Dear colleague,

The current through a broken-down spot in your oxide follows from three ingredients: the transmission of a parabolic barrier, the filling of the two electrodes, and the division of the bias between the two ends of the constriction. I take them in that order, extract the open and the closed limit, and finish with a hard breakdown path through a film of 3 nm SiO$_2$.

\paragraph{Premises and conventions.}
The breakdown path is a narrow constriction along $x$ between a source, which injects the electrons, and a drain. One transverse mode, degenerate in spin, carries the current, and the effective mass along $x$ is $m$. The transverse energy of this mode peaks at the narrowest place, $x=0$, and acts on the longitudinal motion as the potential energy
\begin{equation}
U(x)=\Phi-\tfrac12 m\omega^2x^2 .
\label{eq:barrier}
\end{equation}
Energies are measured from the common Fermi level at zero bias, so $\Phi$ may have either sign. Towards the electrodes the potential flattens without causing further reflection. The transmission probability is therefore taken to be that of the complete parabola.

The motion is coherent and elastic, and the temperature is zero. The elementary charge $e$ is positive. The whole bias $V\ge 0$ drops across the constriction: it raises the Fermi level of the source to $beV$ and lowers that of the drain to $-(1-b)eV$, with $0\le b\le 1$. The quantities $\Phi$, $\omega$ and $b$ do not depend on $V$. The mode propagates in both electrodes at all energies between the two Fermi levels. The current $I$ counts as positive when electrons move from source to drain.

\paragraph{Transmission of the barrier.}
With the scaled variables
\begin{equation}
\xi=x\sqrt{\frac{m\omega}{\hbar}},\qquad \varepsilon=\frac{E-\Phi}{\hbar\omega},
\end{equation}
the Schr\"odinger equation for the potential (\ref{eq:barrier}) becomes
\begin{equation}
\frac{d^2\psi}{d\xi^2}+(\xi^2+2\varepsilon)\,\psi=0 .
\label{eq:se}
\end{equation}
Now put $z=\sqrt2\,e^{-i\pi/4}\xi$. Then $d^2/d\xi^2=-2i\,d^2/dz^2$ and $\xi^2=iz^2/2$, and division by $-2i$ turns (\ref{eq:se}) into Weber's equation,
\begin{equation}
\frac{d^2\psi}{dz^2}+\Bigl(\nu+\tfrac12-\tfrac{z^2}{4}\Bigr)\psi=0,\qquad \nu=i\varepsilon-\tfrac12 .
\label{eq:weber}
\end{equation}
One solution is the parabolic cylinder function $D_\nu(z)$. For large $|z|$ and $|\arg z|<3\pi/4$ it behaves as
\begin{equation}
D_\nu(z)\simeq z^\nu e^{-z^2/4}.
\label{eq:asym}
\end{equation}
On the drain side, $\xi>0$, the argument of $z$ is $-\pi/4$, and since $-z^2/4=i\xi^2/2$ the solution is proportional to $\xi^{i\varepsilon-1/2}e^{i\xi^2/2}$. The derivative of the phase $\xi^2/2$ is $\xi>0$, so this wave moves away from the barrier. It is the transmitted wave, and no wave arrives from the drain. The choice $\psi=D_\nu(z)$ thus describes an electron that comes from the source.

On the source side, $\xi<0$, the argument of $z$ is $3\pi/4$, which lies on the edge of the range of (\ref{eq:asym}). There I use the connection formula
\begin{equation}
D_\nu(z)=e^{i\pi\nu}D_\nu(-z)+c\,D_{-\nu-1}(-iz),\qquad
c=\frac{\sqrt{2\pi}}{\Gamma(-\nu)}\,e^{i\pi(\nu+1)/2}.
\label{eq:conn}
\end{equation}
Each of its three functions solves (\ref{eq:weber}). For the last one this holds because the replacement of $z$ by $-iz$ reverses the sign of the second derivative and leaves $z^2/4$ with the opposite sign, so that the index $\nu$ has to become $-\nu-1$. Two solutions of a linear equation of second order coincide if their values and slopes agree at one point. At $z=0$ this requires
\begin{equation}
D_\nu(0)\,(1-e^{i\pi\nu})=c\,D_{-\nu-1}(0),\qquad
D_\nu'(0)\,(1+e^{i\pi\nu})=-ic\,D_{-\nu-1}'(0).
\label{eq:match}
\end{equation}
The standard values at the origin are
\begin{equation}
D_\nu(0)=\frac{2^{\nu/2}\sqrt\pi}{\Gamma\bigl(\frac{1-\nu}{2}\bigr)},\qquad
D_\nu'(0)=-\frac{2^{(\nu+1)/2}\sqrt\pi}{\Gamma\bigl(-\frac{\nu}{2}\bigr)} .
\end{equation}
I insert them and apply the duplication formula
\begin{equation}
\Gamma(-\nu)=\frac{2^{-\nu-1}}{\sqrt\pi}\,\Gamma\Bigl(-\frac{\nu}{2}\Bigr)\Gamma\Bigl(\frac{1-\nu}{2}\Bigr)
\end{equation}
together with the reflection formula $\Gamma(s)\Gamma(1-s)=\pi/\sin\pi s$. Both sides of the first condition in (\ref{eq:match}) then equal $-2i\,e^{i\pi\nu/2}\sin(\pi\nu/2)\,D_\nu(0)$, and both sides of the second equal $2\,e^{i\pi\nu/2}\cos(\pi\nu/2)\,D_\nu'(0)$. This proves (\ref{eq:conn}).

For $\xi<0$ the arguments on the right of (\ref{eq:conn}) are $-z=\sqrt2\,e^{-i\pi/4}|\xi|$ and $-iz=\sqrt2\,e^{i\pi/4}|\xi|$, and both lie inside the range of (\ref{eq:asym}). The first term is proportional to $e^{i\xi^2/2}$. The derivative of its phase is $\xi<0$, so it moves back into the source and is the reflected wave. The second term is proportional to $e^{-i\xi^2/2}$ and is the incident wave.

The reflected wave at $-|\xi|$ contains the function $D_\nu$ at the same argument as the transmitted wave at $+|\xi|$, multiplied by $e^{i\pi\nu}$. The local velocities at these two points are equal in size. The ratio of the reflection probability $\mathcal R$ to the transmission probability $T$ is therefore
\begin{equation}
\frac{\mathcal R}{T}=\bigl|e^{i\pi\nu}\bigr|^2=\bigl|e^{-\pi\varepsilon-i\pi/2}\bigr|^2=e^{-2\pi\varepsilon}.
\end{equation}
Conservation of the particle flux demands $\mathcal R+T=1$, and hence
\begin{equation}
T(E)=\frac{1}{1+\exp[-\alpha(E-\Phi)]},\qquad \alpha=\frac{2\pi}{\hbar\omega}.
\label{eq:T}
\end{equation}
At the top of the barrier, $E=\Phi$, half of the electrons pass.

\paragraph{Width of the barrier.}
For an energy $E<\Phi$ the classical turning points satisfy $U(x)=E$, that is $x=\pm\omega^{-1}\sqrt{2(\Phi-E)/m}$. Their distance is
\begin{equation}
t(E)=\frac{2}{\omega}\sqrt{\frac{2(\Phi-E)}{m}}=\frac{\hbar\alpha}{\pi}\sqrt{\frac{2(\Phi-E)}{m}},
\label{eq:width}
\end{equation}
where $1/\omega=\hbar\alpha/2\pi$ was inserted. For $\Phi>0$ the width at the zero-bias Fermi level is
\begin{equation}
t_b=t(0)=\frac{\hbar\alpha}{\pi}\sqrt{\frac{2\Phi}{m}} .
\end{equation}
For $\Phi<0$ there are no turning points at $E=0$. The curvature then has to be tied to the width at an energy below the top, which (\ref{eq:width}) permits.

\paragraph{From transmission to current.}
In the source electrode, the states that move towards the barrier with wave numbers in an interval $dk$ number $2\,dk/2\pi$ per unit length, where the 2 counts spin. Their velocity is $\hbar^{-1}dE/dk$. The product of the two is a particle flux $(2/h)\,dE$ in which the density of states has cancelled the velocity. A fraction $T(E)$ of it is transmitted. The drain sends the same flux per energy interval in the opposite direction, with the same transmission probability because the barrier is symmetric.

At zero temperature the two contributions cancel below the Fermi level of the drain, and both vanish above that of the source. What remains is
\begin{equation}
I=\frac{2e}{h}\int_{-(1-b)eV}^{\,beV}T(E)\,dE .
\label{eq:landauer}
\end{equation}
Differentiation confirms that $\alpha^{-1}\ln\{1+\exp[\alpha(E-\Phi)]\}$ is an antiderivative of (\ref{eq:T}), so
\begin{equation}
I=\frac{2e}{h\alpha}\ln\frac{1+e^{-\alpha(\Phi-beV)}}{1+e^{-\alpha[\Phi+(1-b)eV]}} .
\label{eq:logform}
\end{equation}
Take the factor $e^{-\alpha(\Phi-beV)}$ out of the numerator and $e^{-\alpha[\Phi+(1-b)eV]}$ out of the denominator. The quotient of these factors is $e^{\alpha eV}$, because $b+(1-b)=1$. Its logarithm, divided by $\alpha$, is $eV$, and the current takes the form
\begin{equation}
I=\frac{2e}{h}\left\{eV+\frac1\alpha\ln\frac{1+\exp[\alpha(\Phi-beV)]}{1+\exp[\alpha(\Phi+(1-b)eV)]}\right\}.
\label{eq:main}
\end{equation}
This is the current of the quantum point contact under the stated premises.

The differential conductance follows by differentiating (\ref{eq:landauer}) with respect to its two limits:
\begin{equation}
\frac{dI}{dV}=\frac{2e^2}{h}\bigl\{b\,T(beV)+(1-b)\,T(-(1-b)eV)\bigr\}.
\label{eq:G}
\end{equation}
It is the conductance quantum $2e^2/h$ times a weighted mean of the transmissions at the two Fermi levels. At zero bias it reduces to $(2e^2/h)\,T(0)$. Since $T<1$, the resistance $V/I$ of the single mode lies above $h/2e^2$ at every bias $V>0$.

\paragraph{Open path.}
Write (\ref{eq:main}) as $I=(2e/h)(eV-\delta)$. By (\ref{eq:landauer}), $\delta$ is the integral of $1-T$ over the bias window. The integrand is positive and largest at the lower edge of the window, where it is smaller than $\exp\{\alpha[\Phi+(1-b)eV]\}$. For $V>0$ this gives
\begin{equation}
0<\frac{\delta}{eV}<\exp\{\alpha[\Phi+(1-b)eV]\}.
\label{eq:bound}
\end{equation}
If the barrier top lies below the drain Fermi level by many times $1/\alpha$, the bound tends to zero and
\begin{equation}
I\simeq\frac{2e^2}{h}\,V .
\end{equation}
The condition contains the bias: for $b<1$, the top has to lie deeper at a larger $V$.

\paragraph{Closed path.}
Let $\alpha(\Phi-beV)\gg1$, so that the barrier top lies far above the source Fermi level. Throughout the window the exponential in the denominator of (\ref{eq:T}) is then large compared with one, and $T(E)\simeq e^{\alpha(E-\Phi)}$. The integral (\ref{eq:landauer}) becomes
\begin{equation}
I\simeq\frac{2e}{h\alpha}\,e^{-\alpha(\Phi-beV)}\bigl(1-e^{-\alpha eV}\bigr).
\label{eq:closed}
\end{equation}
For $\alpha eV\gg1$ the last bracket tends to one, and for $b>0$ the current grows exponentially with the bias, with $\ln I$ rising at the slope $\alpha be$. For $\alpha eV\ll1$ the bracket tends to $\alpha eV$, and the path is ohmic with the conductance $(2e^2/h)\,e^{-\alpha\Phi}$.

The full current (\ref{eq:main}) is compared here with the closed-path approximation (\ref{eq:closed}) and the open-path limit $(2e^2/h)V$ as the barrier top $\Phi$ varies, at a fixed bias of 0.4 V and with the assumed values $b=0.5$ and $\alpha=17.1$ eV$^{-1}$. When the top lies well above the source Fermi level, the full current follows the closed-path exponential, and when it sinks below the drain Fermi level, the current levels off at the open-path limit. Between the two Fermi levels the full result passes from one regime to the other, while the closed-path formula runs far above it.

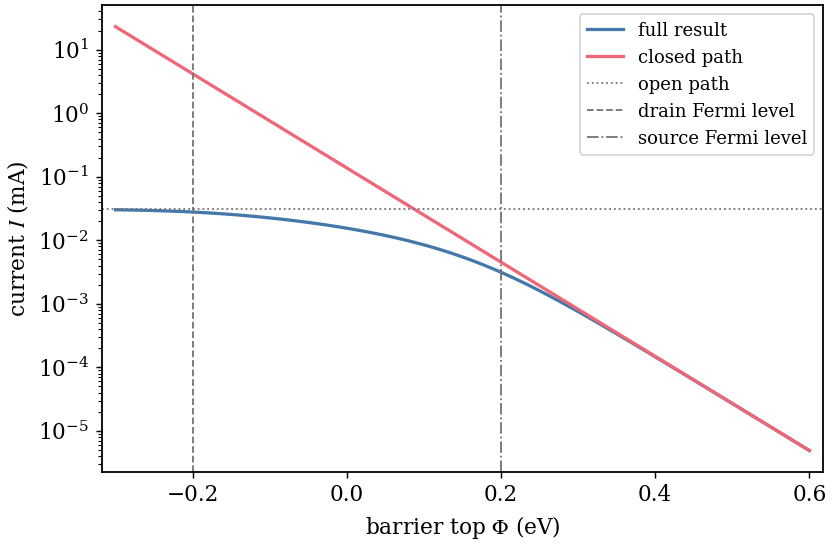

\paragraph{A hard breakdown path in the 3 nm film.}
Let the bias be 0.4 V. The remaining parameters are assumed values of a model path: a mass $m$ of 0.5 free-electron masses, a barrier top 0.4 eV below the zero-bias Fermi level, a bias fraction $b=0.5$, and a potential energy that falls by $\Delta=1$ eV from the middle of the film to its faces. The results below belong to this model.

The parabola thus has the width $d$ of the film at the energy $\Phi-\Delta$, and (\ref{eq:width}) solved for $\alpha$ yields
\begin{equation}
\alpha=\frac{\pi d}{\hbar}\sqrt{\frac{m}{2\Delta}} .
\end{equation}
Its value is 17.1 eV$^{-1}$, which corresponds to $\hbar\omega=2\pi/\alpha$ of 0.368 eV. The drain Fermi level lies at −0.200 eV and the barrier top at −0.400 eV, so the whole bias window is above the barrier.

The logarithm in (\ref{eq:main}) removes $\delta=1.89$ meV from $eV=400$ meV. The current is 0.03085 mA, and the resistance is
\begin{equation}
\frac{V}{I}=12.97\ \mathrm{k}\Omega,\qquad
\frac{h}{2e^2}=12.91\ \mathrm{k}\Omega .
\end{equation}
The path therefore lies 0.48 \% above the resistance of one fully open mode.

At vanishing bias, (\ref{eq:G}) gives a resistance of 12.92 k$\Omega$, which is smaller than the value at 0.4 V. The reason is the shape of $T(E)$, which is concave above the barrier top. With $b=1/2$ the two Fermi levels lie symmetrically about zero, so the mean of their transmissions is below $T(0)$ at every bias up to the chosen one. The differential conductance thus stays below its zero-bias value, and the resistance $V/I$ exceeds its zero-bias value.

With kind regards,

your colleague from theory